# Placed distribution after program-verify with a noisy verify

## Statement

A flash cell is programmed by pulses that raise its threshold voltage, each followed by a verify read that compares the threshold with a level $V_v$. The placed distribution is the distribution, over many cells, of the true threshold $v$ at which this sequence stops. Write $x=v-V_v$, and call the stopped value of $x$ the random variable $X$. There are four premises.

1. **Equal steps.** Each pulse raises the true threshold by the same amount $D>0$, and nothing else changes it. At verify number $n=0,1,2,\dots$ the cell stands at $x_n=x_0+nD$. These values are called rungs.
2. **Uniform phase and low start.** The first rung $x_0$ is uniform on $[-L,-L+D)$. Either the noise takes no values below $-L$, or the limit $L\to\infty$ is taken.
3. **Independent noise.** Verify $n$ passes if $x_n\ge\eta_n$. The noise values $\eta_n$ are independent of each other and of $x_0$. They share the distribution function $F(x)=\Pr(\eta\le x)$ and have finite moments of all orders. With this sign, $\eta$ is a shift of the verify level, and the error added to the sensed threshold is $-\eta$.
4. **Lock-out.** The first pass ends the sequence for that cell.

**Product formula.** The stopped true threshold has the density

$$p(v)=\frac1D\,F(v-V_v)\prod_{j=1}^{\infty}\bigl[1-F(v-jD-V_v)\bigr].\tag{1}$$

The dimensionless height $h(x)=D\,p(V_v+x)$ is used below. With zero noise, $h=1$ on $0\le x<D$ and $h=0$ elsewhere: the distribution is a box of width $D$ that starts at the verify level.

**Decomposition.** Let $U$ be uniform on $[0,D)$, and let $\xi_0,\xi_1,\dots$ be copies of the noise, independent of each other and of $U$. Then $X$ has the same distribution as

$$U+Y,\qquad Y=\min_{j\ge0}\,(\xi_j+jD).\tag{2}$$

With angle brackets for the mean, it follows that

$$\langle X\rangle=\frac D2+\langle Y\rangle,\qquad \operatorname{Var}X=\frac{D^2}{12}+\operatorname{Var}Y.\tag{3}$$

**Narrow noise.** If all noise values lie in an interval no longer than $D$, the placed distribution is the box convolved with the noise distribution:

$$h(x)=F(x)-F(x-D).\tag{4}$$

For Gaussian noise of zero mean and standard deviation $\sigma$, the probabilities that (1) and (4) assign to any set of thresholds differ by at most

$$\varepsilon=\frac12\sum_{j=1}^{\infty}\operatorname{erfc}\frac{jD}{2\sigma}.\tag{5}$$

**Smallest model.** Noise with a single value shifts the box without changing its shape, so two values are the fewest that make a verify outcome uncertain. Let $\eta=+a$ or $\eta=-a$, each with probability $1/2$. The placed distribution is then a staircase on $-a\le x<D+a$. In case A, $2a\le D$, it has three pieces, with

$$\langle X\rangle=\frac D2,\qquad \operatorname{Var}X=\frac{D^2}{12}+a^2.\tag{6}$$

In case B, $D<2a\le2D$, it has four pieces, with

$$\langle X\rangle=\frac D2-\frac{2a-D}{4},\qquad \operatorname{Var}X=\frac{D^2}{12}+a^2-\frac{(2a-D)(2a+3D)}{16}.\tag{7}$$

## The two-valued model solved by counting

A verify in this model fails with certainty for $x<-a$ and passes with certainty for $x\ge a$. In the uncertain zone $-a\le x<a$ it passes with probability $1/2$.

Let $u$ be the first rung at or above $-a$. No cell stops before reaching it. It is obtained from $x_0$ by adding a whole number of steps, so it is uniform on $[-a,D-a)$, with density $1/D$. The height $h$ at a stopping point is therefore the probability of the sequence of verify outcomes that ends there.

### Case A: at most one uncertain rung

For $2a\le D$ there are two classes of cells.

- If $-a\le u<a$, the cell stops at $u$ with probability $1/2$. Otherwise it moves to $u+D\ge a$ and stops there.
- If $a\le u<D-a$, the cell stops at $u$.

The heights are thus $1/2$ on $[-a,a)$, $1$ on $[a,D-a)$ and $1/2$ on $[D-a,D+a)$. The moments of order $k$ are

$$\langle X^k\rangle=\frac1D\int_{-a}^{a}\frac{u^k+(u+D)^k}{2}\,du+\frac1D\int_{a}^{D-a}u^k\,du.$$

This gives $\langle X\rangle=D/2$ and $\langle X^2\rangle=D^2/3+a^2$, which is (6).

For a margin $0\le t\le a$, the fraction of cells below $x=-t$ is the area of part of the lowest piece,

$$T_2(t)=\frac{a-t}{2D}.\tag{8}$$

The staircase is symmetric about $D/2$, so the same fraction lies above $x=D+t$.

### Case B: one or two uncertain rungs

For $D<2a\le2D$ the rung $u$ lies in the uncertain zone for every cell, because $D-a<a$. Again there are two classes.

- If $-a\le u<a-D$, the rung $u+D$ is uncertain as well, while $u+2D\ge a$. The cell stops at $u$, $u+D$ or $u+2D$ with probabilities $1/2$, $1/4$ and $1/4$.
- If $a-D\le u<D-a$, then $u+D\ge a$. The cell stops at $u$ or $u+D$, each with probability $1/2$.

The stops at $u$ from both classes give the height $1/2$ on $[-a,D-a)$. The stops at $u+D$ give $1/4$ on $[D-a,a)$ and $1/2$ on $[a,2D-a)$. The stops at $u+2D$ give $1/4$ on $[2D-a,D+a)$. The moments are

$$\langle X^k\rangle=\frac1D\int_{-a}^{a-D}\frac{2u^k+(u+D)^k+(u+2D)^k}{4}\,du+\frac1D\int_{a-D}^{D-a}\frac{u^k+(u+D)^k}{2}\,du.$$

This gives $\langle X\rangle=3D/4-a/2$ and $\langle X^2\rangle=5D^2/6-aD+a^2$, which is (7).

### Comparison with the general statement

The distribution function of the model is $F=0$ below $-a$, $F=1/2$ in the uncertain zone and $F=1$ from $a$ upward. Formula (1) vanishes for $x<-a$ through the factor $F(x)$, and for $x\ge D+a$ through the factor $1-F(x-D)$. Between these limits the factors with $j\ge3$ equal 1 in both cases, and the others are as follows.

| Case | Interval of $x$ | $F(x)$ | $1-F(x-D)$ | $1-F(x-2D)$ | Product $h$ |
|---|---|---|---|---|---|
| A | $[-a,a)$ | 1/2 | 1 | 1 | 1/2 |
| A | $[a,D-a)$ | 1 | 1 | 1 | 1 |
| A | $[D-a,D+a)$ | 1 | 1/2 | 1 | 1/2 |
| B | $[-a,D-a)$ | 1/2 | 1 | 1 | 1/2 |
| B | $[D-a,a)$ | 1/2 | 1/2 | 1 | 1/4 |
| B | $[a,2D-a)$ | 1 | 1/2 | 1 | 1/2 |
| B | $[2D-a,D+a)$ | 1 | 1/2 | 1/2 | 1/4 |

The last column reproduces each height found by counting.

The decomposition can be checked in the same way. In case A, $Y=\xi_0=\pm a$, and (3) gives (6). In case B, $Y=-a$ if $\xi_0=-a$; $Y=D-a$ if $\xi_0=a$ and $\xi_1=-a$; and $Y=a$ otherwise. The three probabilities are $1/2$, $1/4$ and $1/4$, so that

$$\langle Y\rangle=\frac D4-\frac a2,\qquad \operatorname{Var}Y=\frac{3a^2}{4}-\frac{aD}{4}+\frac{3D^2}{16}.$$

Inserted in (3), these give (7). Both corrections in (7) are negative. A second uncertain rung gives the cell a second chance to stop below $x=a$, and the mean and the variance both fall below those of the convolution (4).

## Proof for general noise

### Product formula

Fix $x\ge-L$. There is one and only one $n\ge0$ for which $x-nD$ lies in the starting interval, because that interval is half-open and has length $D$. The rung $x_n$ has density $1/D$ at $x$.

A cell with $x_n=x$ stops there if it fails at the earlier rungs $x-D,\dots,x-nD$ and passes at $x$. By premise 3 these events are independent, and a verify at $y$ passes with probability $F(y)$. Hence

$$h(x)=F(x)\prod_{j=1}^{n}\bigl[1-F(x-jD)\bigr].$$

The factors with $j>n$ have arguments below $-L$. If the noise takes no values there, they equal 1 and can be appended. Otherwise $n\to\infty$ as $L\to\infty$. Both routes give (1).

With zero noise, $F(x)$ is 1 for $x\ge0$ and 0 for $x<0$. The first factor then requires $x\ge0$ and the product requires $x<D$, which gives the box.

### Decomposition

The sum $\sum_{j\ge0}F(y-jD)$ converges for each $y$, because the noise has a finite mean. By the Borel–Cantelli lemma, finitely many of the values $\xi_j+jD$ lie below $y$ with probability 1, so the minimum $Y$ exists. The same sum bounds $\Pr(Y\le y)$, and by premise 3 it falls faster than any power of $|y|$ as $y\to-\infty$. Together with $Y\le\xi_0$, this makes the moments of $Y$ finite.

The minimum exceeds $y$ when each term does, so

$$S(y)\equiv\Pr(Y>y)=\prod_{j=0}^{\infty}\bigl[1-F(y-jD)\bigr].$$

The product in (1) is $S(x-D)$, and $S(x)=[1-F(x)]\,S(x-D)$. Therefore

$$h(x)=S(x-D)-S(x)=\Pr(x-D<Y\le x).$$

The right side, divided by $D$, is the density of $U+Y$. This proves (2) and shows that (1) integrates to 1. Means and variances of independent variables add, which gives (3); the uniform variable contributes $D/2$ and $D^2/12$.

### Narrow and Gaussian noise

If the noise is confined to an interval no longer than $D$, then $\xi_j+jD\ge\xi_0$ for each $j\ge1$. Thus $Y=\xi_0$ and $S=1-F$, and (4) follows.

For any noise, $U+Y$ and $U+\xi_0$ coincide unless $\xi_0-\xi_j>jD$ for some $j\ge1$. For Gaussian noise this difference has standard deviation $\sqrt2\,\sigma$, so it exceeds $jD$ with probability $\tfrac12\operatorname{erfc}(jD/2\sigma)$. The probability of a union is at most the sum of the probabilities, which gives (5).

Let $\varphi$ and $\Phi$ be the standard normal density and distribution function. Define $g(z)=\varphi(z)-z\,\Phi(-z)$, whose derivative is $-\Phi(-z)$. Under (4), the fraction of cells below $x=-t$ is

$$T_G(t)=\frac1D\int_0^D\Phi\!\left(-\frac{t+w}{\sigma}\right)dw=\frac{\sigma}{D}\left[g\!\left(\frac t\sigma\right)-g\!\left(\frac{t+D}{\sigma}\right)\right].\tag{9}$$

By symmetry about $D/2$, the same fraction lies above $x=D+t$. Each of the two tails of (1) differs from (9) by at most $\varepsilon$.

## Numbers for a three-bit cell

Take a step $D$ = 0.3 V and Gaussian noise with $\sigma$ = 30 mV. For the two-valued model take an assumed amplitude $a$ = 30 mV, which gives the same noise variance and falls in case A. The two-valued entries below are results of that model.

A three-bit cell has eight states, here one erased and seven programmed, each of the seven placed against its own verify level. Give each programmed state a slot from $x=-t$ to $x=D+t$, of width $W=D+2t$. Choose $t$ so that a fraction $f$ = 0.0001 of the cells falls outside on each side. Seven adjacent slots then occupy a threshold window $7W$.

For two-valued noise, (8) gives $t=a-2Df$. For Gaussian noise, $t$ is the root of $T_G(t)=f$. The bound (5) is $\varepsilon$ = 7.7 × 10⁻¹³, less than a millionth of $f$. With zero noise the slot is taken as the box itself. The Gaussian mean and standard deviation in the table come from numerical integration of (1).

| Quantity | Zero noise | Two-valued | Gaussian |
|---|---|---|---|
| Mean of $X$ (mV) | 150 | 150 | 150 |
| Standard deviation (mV) | 86.6 | 91.7 | 91.7 |
| Cells below $V_v$ (%) | 0 | 5 | 3.99 |
| Margin $t$ (mV) | 0 | 29.9 | 81.5 |
| Slot width $W$ (V) | 0.300 | 0.360 | 0.463 |
| Window $7W$ (V) | 2.10 | 2.52 | 3.24 |

The two noise laws give the same mean and standard deviation to the printed figures, but the Gaussian law needs the wider window. The noise variance therefore does not fix the window. Relative to the box, Gaussian noise increases the standard deviation by 5.8 % and the window by 54 %.

Reducing the step to $D$ = 40 mV at the same noise puts the two-valued model in case B. The next table compares the convolution (4), which gives the same two moments for both noise laws, with the closed form (7) and with numerical integration of (1).

| Quantity | Convolution (4) | Two-valued, (7) | Gaussian, (1) |
|---|---|---|---|
| Mean of $X$ (mV) | 20 | 15 | 15.8 |
| Standard deviation (mV) | 32.1 | 28.4 | 29.0 |

At this step the convolution overestimates both the mean and the width for either noise law, because the terms with $j\ge1$ in (2) compete with $\xi_0$ for the minimum.

The height $h(x)$ of the placed distribution is plotted for $D$ = 40 mV, with $\sigma$ = 30 mV for Gaussian noise and $a$ = 30 mV for two-valued noise. For Gaussian noise the product (1) nearly follows the convolution (4) in the lower tail, but it peaks higher and falls off sooner, because a cell reaches a high threshold only by failing every earlier verify. For two-valued noise the product is the staircase of case B, whose four pieces of heights $1/2$, $1/4$, $1/2$ and $1/4$ also put more weight on the low side.

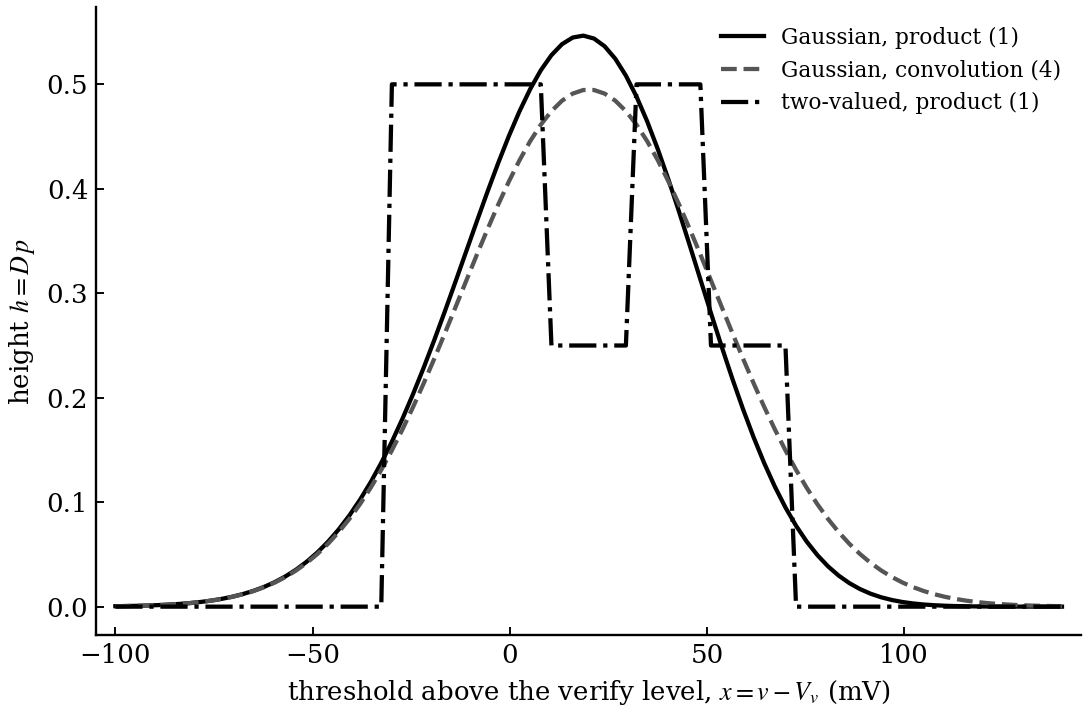

